# Where does the thermodynamic factor in interdiffusion come from, and what does the Darken relation leave out?

## Question

I am trying to understand interdiffusion in a binary liquid, say a Na–K alloy at 373 K. I have three statements in front of me:

- The Fick coefficient is $D_{12}=\Phi D_{\rm MS}$, where the Maxwell–Stefan coefficient $D_{\rm MS}$ is a Green–Kubo integral.
- The thermodynamic factor is $\Phi=1+\partial\ln\gamma_1/\partial\ln x_1=x_1x_2/S_{cc}(0)$.
- If velocity correlations between distinct atoms are dropped, $D_{\rm MS}=x_2D_1+x_1D_2$ (Darken).

Why does a static quantity multiply a transport coefficient? And how can distinct atoms be uncorrelated when the total momentum is conserved? Is there a model small enough that I can compute each of these quantities separately and compare them?

## Answer

Three velocity relaxation rates are enough to give $D_1$, $D_2$ and $D_{\rm MS}$ in closed form, and one concentration wave with two amplitudes gives $D_{12}$. In this model $D_{12}=\Phi D_{\rm MS}$ holds for any choice of the frictions. The Darken relation holds in a large system if and only if the friction between unlike atoms is the geometric mean of the frictions between like atoms. Even then the distinct correlations are nonzero: they cancel.

### 1. Conventions and the general statement

Take a classical, isotropic, stable binary liquid at temperature $T$. It has $N_a$ atoms of species $a=1,2$, with mass $m_a$ and mole fraction $x_a=N_a/N$, and total number density $n$. All velocities are $z$ components, and equilibrium correlations are taken at zero total momentum. The Fick coefficient is defined by $j_1=-nD_{12}\,\partial x_1/\partial z$ at uniform temperature and pressure, where $j_1$ is the flux of species 1 relative to the number-averaged velocity.

Let $V_a$ be the mean velocity of the atoms of species $a$, and $w=V_1-V_2$. The concentration current is

$$J=x_2\sum_{i\in1}v_i-x_1\sum_{i\in2}v_i=Nx_1x_2\,w .$$

The self-diffusion coefficients and the Maxwell–Stefan coefficient are

$$D_a=\int_0^\infty\langle v_i(t)v_i(0)\rangle\,dt\quad(i\in a),\qquad D_{\rm MS}=\frac{1}{Nx_1x_2}\int_0^\infty\langle J(t)J(0)\rangle\,dt. \tag{1}$$

**The static part.** Let $g(x_1)$ be the Gibbs free energy per atom, with primes denoting derivatives at fixed temperature and pressure. The activity coefficient $\gamma_1$ is defined by

$$\mu_1=g+x_2g'=\mu_1^0+k_BT\ln(\gamma_1x_1).$$

Differentiating both forms gives $x_2g''=k_BT\,\Phi/x_1$. By Einstein's fluctuation formula, a composition fluctuation $\delta x$ in a region of $N\gg1$ atoms has the weight $\exp(-Ng''\delta x^2/2k_BT)$. Hence $S_{cc}(0)=N\langle\delta x^2\rangle=k_BT/g''$, and

$$\Phi=1+\frac{\partial\ln\gamma_1}{\partial\ln x_1}=\frac{x_1x_2\,g''}{k_BT}=\frac{x_1x_2}{S_{cc}(0)}. \tag{2}$$

**The dynamic part.** The concentration mode

$$c_q=x_2\sum_{i\in1}e^{-iqz_i}-x_1\sum_{i\in2}e^{-iqz_i}$$

has the variance $NS_{cc}(q)$ and obeys $\dot c_q=-iqJ_q$, with $J_q\to J$ as $q\to0$. Suppose that its coupling to temperature and pressure can be left out and that the integrals (1) converge. Mori's projection formula then gives its decay rate at small $q$ as $q^2$ times the integrated current correlation, divided by the variance. Fick's law gives the same rate as $D_{12}q^2$, so

$$D_{12}=\frac{1}{NS_{cc}(0)}\int_0^\infty\langle J(t)J(0)\rangle\,dt=\Phi D_{\rm MS}. \tag{3}$$

Thus $\Phi$ appears because $D_{\rm MS}$ is normalised with the variance of an ideal mixture, $x_1x_2$, while the decay rate contains the actual variance, $S_{cc}(0)$.

**Self and distinct terms.** Define

$$\Delta_{ab}=\frac{N}{N_aN_b}\sum_{i\in a}\ \sum_{j\in b,\ j\ne i}\int_0^\infty\langle v_i(t)v_j(0)\rangle\,dt ,$$

where $\Delta_{12}=\Delta_{21}$ by time-reversal symmetry. Expanding $\langle J(t)J(0)\rangle$ into terms with $i=j$ and $i\ne j$ gives

$$D_{\rm MS}=D_{\rm Dar}+x_1x_2\,(\Delta_{11}+\Delta_{22}-2\Delta_{12}),\qquad D_{\rm Dar}=x_2D_1+x_1D_2. \tag{4}$$

Dropping the distinct terms leaves the Darken relation $D_{\rm MS}=D_{\rm Dar}$. However, correlating $\sum_jm_jv_j=0$ with the velocity of an atom of species 1 gives

$$m_1D_1+x_1m_1\Delta_{11}+x_2m_2\Delta_{12}=0. \tag{5}$$

So your objection is correct: if $D_1>0$, the $\Delta_{ab}$ cannot all vanish. What the Darken relation requires is the weaker condition $\Delta_{11}+\Delta_{22}=2\Delta_{12}$.

### 2. A model with three relaxation rates

Let every pair of atoms exert a friction force proportional to its relative velocity:

$$m_i\dot v_i=-\frac1N\sum_{j\ne i}\zeta_{ij}\,(v_i-v_j)+\sum_{j\ne i}f_{ij}. \tag{6}$$

The coefficient $\zeta_{ij}$ takes one of three positive values, $\zeta_{11}$, $\zeta_{12}$ or $\zeta_{22}$, according to the species of the pair. The random forces $f_{ij}=-f_{ji}$ are Gaussian and independent for different pairs, with

$$\langle f_{ij}(t)f_{ij}(t')\rangle=\frac{2k_BT\zeta_{ij}}{N}\,\delta(t-t').$$

All forces come in opposite pairs, so momentum is conserved. By the fluctuation–dissipation theorem, the stationary state is the Maxwell distribution restricted to zero total momentum.

The friction on an atom of species $a$ sums to

$$-x_1\zeta_{a1}(v_i-V_1)-x_2\zeta_{a2}(v_i-V_2).$$

Average this over each species, and write $u_i=v_i-V_a$ for the deviation of an atom from its species mean. Apart from the noise terms,

$$m_1\dot V_1=-x_2\zeta_{12}w,\qquad m_2\dot V_2=+x_1\zeta_{12}w,\qquad m_a\dot u_i=-\zeta_au_i, \tag{7}$$

with the total frictions

$$\zeta_1=x_1\zeta_{11}+x_2\zeta_{12},\qquad \zeta_2=x_1\zeta_{12}+x_2\zeta_{22}.$$

Put $\bar m=x_1m_1+x_2m_2$ and $m_*=m_1m_2/\bar m$. The first two equations in (7) combine to $m_*\dot w=-\zeta_{12}w$. The problem is now diagonal, and the variances follow from the Maxwell distribution:

| Variable | Independent modes | Decay rate | Variance |
|---|---|---|---|
| $u_i$, species 1 | $N_1-1$ | $\zeta_1/m_1$ | $(k_BT/m_1)(1-1/N_1)$ |
| $u_i$, species 2 | $N_2-1$ | $\zeta_2/m_2$ | $(k_BT/m_2)(1-1/N_2)$ |
| $w$ | 1 | $\zeta_{12}/m_*$ | $k_BT/(Nx_1x_2m_*)$ |
| total momentum | 1 | 0 | 0 |

Two atoms of each species make the smallest system that contains all three frictions, and in it each row occurs once. Adding atoms at fixed composition raises the multiplicities and leaves the rates unchanged.

Each decaying variable has an exponential autocorrelation function, whose time integral is the variance divided by the rate. With $J=Nx_1x_2w$, the definition (1) gives, for any $N$,

$$D_{\rm MS}=Nx_1x_2\cdot\frac{k_BT}{Nx_1x_2m_*}\cdot\frac{m_*}{\zeta_{12}}=\frac{k_BT}{\zeta_{12}}. \tag{8}$$

For a single atom write $v_i=u_i+V_a$, where $u_i$ and $w$ are uncorrelated. Zero total momentum means $V_1=(x_2m_2/\bar m)\,w$ and $V_2=-(x_1m_1/\bar m)\,w$. Therefore

$$D_1=\frac{k_BT}{\zeta_1}\Big(1-\frac1{N_1}\Big)+\frac{x_2m_2^2}{x_1\bar m^2}\,\frac{D_{\rm MS}}{N}\ \xrightarrow{\,N\to\infty\,}\ \frac{k_BT}{\zeta_1}, \tag{9}$$

and $D_2$ follows by exchanging the labels.

A tagged atom feels friction from both species, so $\zeta_{11}$ enters $D_1$. In the motion of one whole species against the other, the forces between like atoms cancel in pairs, so $\zeta_{11}$ and $\zeta_{22}$ are absent from $D_{\rm MS}$.

### 3. The distinct correlations and the Darken condition

The definition of $\Delta_{ab}$ implies

$$N\int_0^\infty\langle V_a(t)V_b(0)\rangle\,dt=\Delta_{ab}+\delta_{ab}\frac{D_a}{x_a}.$$

Both $V_1$ and $V_2$ are multiples of $w$, so

$$\Delta_{11}=\frac{x_2m_2^2}{x_1\bar m^2}D_{\rm MS}-\frac{D_1}{x_1},\qquad \Delta_{22}=\frac{x_1m_1^2}{x_2\bar m^2}D_{\rm MS}-\frac{D_2}{x_2},\qquad \Delta_{12}=-\frac{m_1m_2}{\bar m^2}D_{\rm MS}. \tag{10}$$

These satisfy the general identities (4) and (5). The unlike term $\Delta_{12}$ is negative for every choice of the frictions.

From here on take $N\to\infty$ at fixed composition, so that $D_{\rm Dar}=k_BT\,(x_2/\zeta_1+x_1/\zeta_2)$. Multiplying out the total frictions gives

$$\zeta_1\zeta_2-\zeta_{12}(x_1\zeta_1+x_2\zeta_2)=x_1x_2\,(\zeta_{11}\zeta_{22}-\zeta_{12}^2),$$

and with (8) this becomes

$$\boxed{\ \frac{D_{\rm MS}-D_{\rm Dar}}{D_{\rm MS}}=x_1x_2\,\frac{\zeta_{11}\zeta_{22}-\zeta_{12}^2}{\zeta_1\zeta_2}\ } \tag{11}$$

There are three consequences.

1. For $0<x_1<1$, the Darken relation holds if and only if $\zeta_{12}=\sqrt{\zeta_{11}\zeta_{22}}$. A stronger unlike friction makes $D_{\rm MS}$ smaller than $D_{\rm Dar}$, and a weaker one makes it larger.
2. As $x_1\to0$ at fixed frictions, the right side vanishes and $D_{\rm MS}=D_1$. A dilute solute interdiffuses with its self-diffusion coefficient.
3. At finite concentration, $D_1$ and $D_2$ do not determine $D_{\rm MS}$. At fixed $\zeta_1$ and $\zeta_2$, the like frictions stay positive as long as $\zeta_{12}$ is below both $\zeta_1/x_2$ and $\zeta_2/x_1$. So $D_{\rm MS}$ can take any value above $\max(x_2D_1,\,x_1D_2)$.

### 4. One concentration wave

To obtain $D_{12}$ independently of (3), let the friction law (7) act locally and add thermodynamic forces. Give the mixture the free energy of a regular solution,

$$g=k_BT\,(x_1\ln x_1+x_2\ln x_2)+\Omega\,x_1x_2 ,$$

with $\Omega<2k_BT$, so that $g''>0$ at every composition. Then $\ln\gamma_1=\Omega x_2^2/k_BT$ and $g''=k_BT/(x_1x_2)-2\Omega$. The activity form and the fluctuation form of (2) both give

$$\Phi=1-\frac{2\Omega\,x_1x_2}{k_BT}. \tag{12}$$

Take the liquid to be isothermal and free of viscous stress, with the same fixed volume $1/n$ per atom for both species. The number-averaged velocity is then independent of $z$, and we set it to zero. This gives $V_1=x_2w$, $V_2=-x_1w$ and $j_1=nx_1x_2w$. To first order in a disturbance $\delta x(z,t)$, the mean velocities obey

$$m_1\partial_tV_1=-\partial_z\mu_1-\frac{\partial_zp}{n}-x_2\zeta_{12}w,\qquad m_2\partial_tV_2=-\partial_z\mu_2-\frac{\partial_zp}{n}+x_1\zeta_{12}w.$$

Here the $\mu_a$ are taken at the reference pressure, and $p$ is the pressure that keeps $n$ uniform. Subtracting eliminates $p$. With $\mu_1-\mu_2=g'$ and the continuity equation,

$$\partial_t\,\delta x=-x_1x_2\,\partial_zw,\qquad m_c\,\partial_tw=-g''\partial_z\delta x-\zeta_{12}w,$$

where $m_c=x_2m_1+x_1m_2$. This inertia exceeds $m_*$ by $x_1x_2(m_1-m_2)^2/\bar m$, because the constraint is now uniform density instead of zero momentum.

For $\delta x=A(t)\cos qz$ and $w=W(t)\sin qz$, two amplitudes remain:

$$\frac{d}{dt}\begin{pmatrix}A\\W\end{pmatrix}=\begin{pmatrix}0&-x_1x_2\,q\\ g''q/m_c&-\zeta_{12}/m_c\end{pmatrix}\begin{pmatrix}A\\W\end{pmatrix}. \tag{13}$$

Eliminating $W$ gives

$$\tau\ddot A+\dot A+\mathcal Dq^2A=0,\qquad \tau=\frac{m_c}{\zeta_{12}},\qquad \mathcal D=\frac{x_1x_2\,g''}{\zeta_{12}}. \tag{14}$$

The solutions $e^{-\lambda t}$ have the rates

$$\lambda_\pm=\frac{1\pm\sqrt{1-4\epsilon}}{2\tau},\qquad \epsilon=\tau\mathcal Dq^2 ,$$

which are real for $\epsilon\le1/4$. For small $q$ the fast rate tends to $1/\tau$, and the slow rate is $\lambda_-=\mathcal Dq^2\,[1+\epsilon+O(\epsilon^2)]$. Comparison with the Fick rate $D_{12}q^2$ identifies $\mathcal D$ as $D_{12}$:

$$\boxed{\ D_{12}=\frac{x_1x_2\,g''}{k_BT}\cdot\frac{k_BT}{\zeta_{12}}=\Phi\,D_{\rm MS}\ } \tag{15}$$

The inertia has dropped out. The free-energy curvature supplies the restoring force, and the friction that opposes it is the same $\zeta_{12}$ that fixed the Green–Kubo integral (8).

The same coefficient can be read off at finite $q$. Release the wave from rest, $W(0)=0$, and integrate (14) over all times. The first term contributes zero and the second $-A(0)$, so

$$\int_0^\infty\frac{A(t)}{A(0)}\,dt=\frac{1}{\Phi D_{\rm MS}\,q^2}$$

for every $q>0$ in the model.

### 5. Numbers

Take $T=$ 373 K and $x_1=$ 0.4, with the masses of Na and K, $m_1=$ 22.99 amu and $m_2=$ 39.10 amu. The remaining inputs are assumed parameters: $\Omega=$ 30 meV, $\zeta_1=$ 8.0 × 10⁻¹³ kg/s, $\zeta_2=$ 1.6 × 10⁻¹² kg/s, and the three values of $\zeta_{12}$ in the table. The results therefore belong to the model, not to the real alloy.

Equations (12) and (2) give $\Phi=$ 0.552 and $S_{cc}(0)=$ 0.435, against the ideal value $x_1x_2=$ 0.240. The self-diffusion coefficients are $D_1=$ 6.44 × 10⁻⁹ m²/s and $D_2=$ 3.22 × 10⁻⁹ m²/s. Hence $D_{\rm Dar}=$ 5.15 × 10⁻⁹ m²/s, and the Darken prediction for the Fick coefficient is $\Phi D_{\rm Dar}=$ 2.84 × 10⁻⁹ m²/s.

The three model liquids below share all these values. They differ in how the total frictions are divided between like and unlike pairs.

| | Liquid A | Liquid B | Liquid C |
|---|---|---|---|
| $\zeta_{12}$ (kg/s), assumed | 7 × 10⁻¹³ | 10⁻¹² | 1.2 × 10⁻¹² |
| $\zeta_{11}$ (kg/s) | 9.50 × 10⁻¹³ | 5.00 × 10⁻¹³ | 2.00 × 10⁻¹³ |
| $\zeta_{22}$ (kg/s) | 2.20 × 10⁻¹² | 2.00 × 10⁻¹² | 1.87 × 10⁻¹² |
| $\zeta_{12}/\sqrt{\zeta_{11}\zeta_{22}}$ | 0.484 | 1 | 1.96 |
| $D_{\rm MS}$ (m²/s) | 7.36 × 10⁻⁹ | 5.15 × 10⁻⁹ | 4.29 × 10⁻⁹ |
| $D_{\rm MS}/D_{\rm Dar}$ | 1.43 | 1 | 0.833 |
| $D_{12}$ (m²/s) | 4.06 × 10⁻⁹ | 2.84 × 10⁻⁹ | 2.37 × 10⁻⁹ |

Liquid B meets the geometric-mean condition and obeys the Darken relation. Its distinct terms, from (10), are

- $\Delta_{11}=$ −5.02 × 10⁻⁹ m²/s,
- $\Delta_{22}=$ −3.66 × 10⁻⁹ m²/s,
- $\Delta_{12}=$ −4.34 × 10⁻⁹ m²/s.

Each is larger in magnitude than $D_2$, yet $\Delta_{11}+\Delta_{22}-2\Delta_{12}=0$.

In the same liquid, a concentration wave of wavelength 10 nm has $\tau=$ 48.9 fs and a slow decay time $1/\lambda_-=$ 891 ps. Its rate exceeds $D_{12}q^2$ by the fraction 5.5 × 10⁻⁵.

### 6. Comparison with the general statement

The model gives the two sides of (3) by separate calculations, $D_{\rm MS}$ from equilibrium velocity fluctuations and $D_{12}$ from the decay of a wave, and they agree for all positive frictions and all $\Omega<2k_BT$. Under the premises of section 1, equations (3) and (4) combine to

$$D_{12}=\frac{x_1x_2}{S_{cc}(0)}\Big[x_2D_1+x_1D_2+x_1x_2\,(\Delta_{11}+\Delta_{22}-2\Delta_{12})\Big].$$

The Darken form $D_{12}=\Phi\,(x_2D_1+x_1D_2)$ needs the additional condition that the last term vanish. In the model this is $\zeta_{12}^2=\zeta_{11}\zeta_{22}$, which does not involve $\Omega$. A thermodynamically ideal model mixture, with $\Phi=1$, can therefore violate the Darken relation, and a nonideal one such as liquid B can satisfy it.

Liquid B stays on the Darken value at every composition, while liquid A lies above it and liquid C below it, and both return to it in the two dilute limits. The curves show $D_{\rm MS}/D_{\rm Dar}$ from (11) against $x_1$, with $\zeta_{11}$, $\zeta_{12}$ and $\zeta_{22}$ of each liquid held at their tabulated values, so that $\zeta_1$ and $\zeta_2$ vary with composition. At $x_1=$ 0.4, where the three liquids share the same $D_1$ and $D_2$, the ratio is 1.43 for A and 0.833 for C.

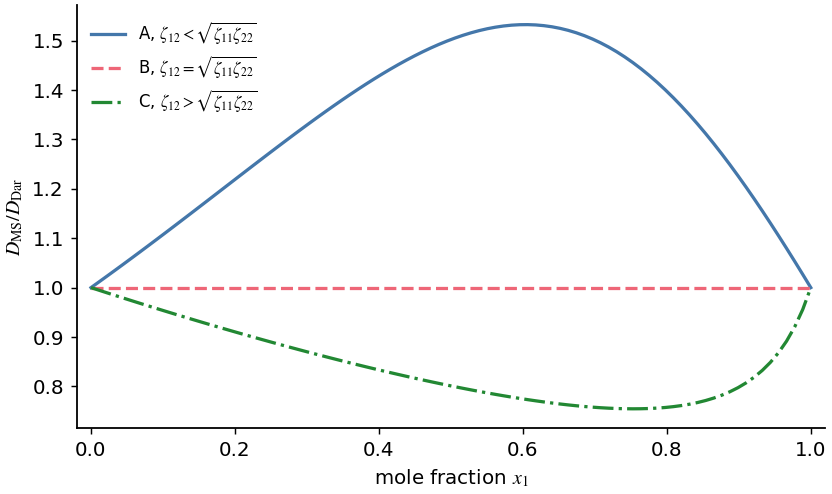

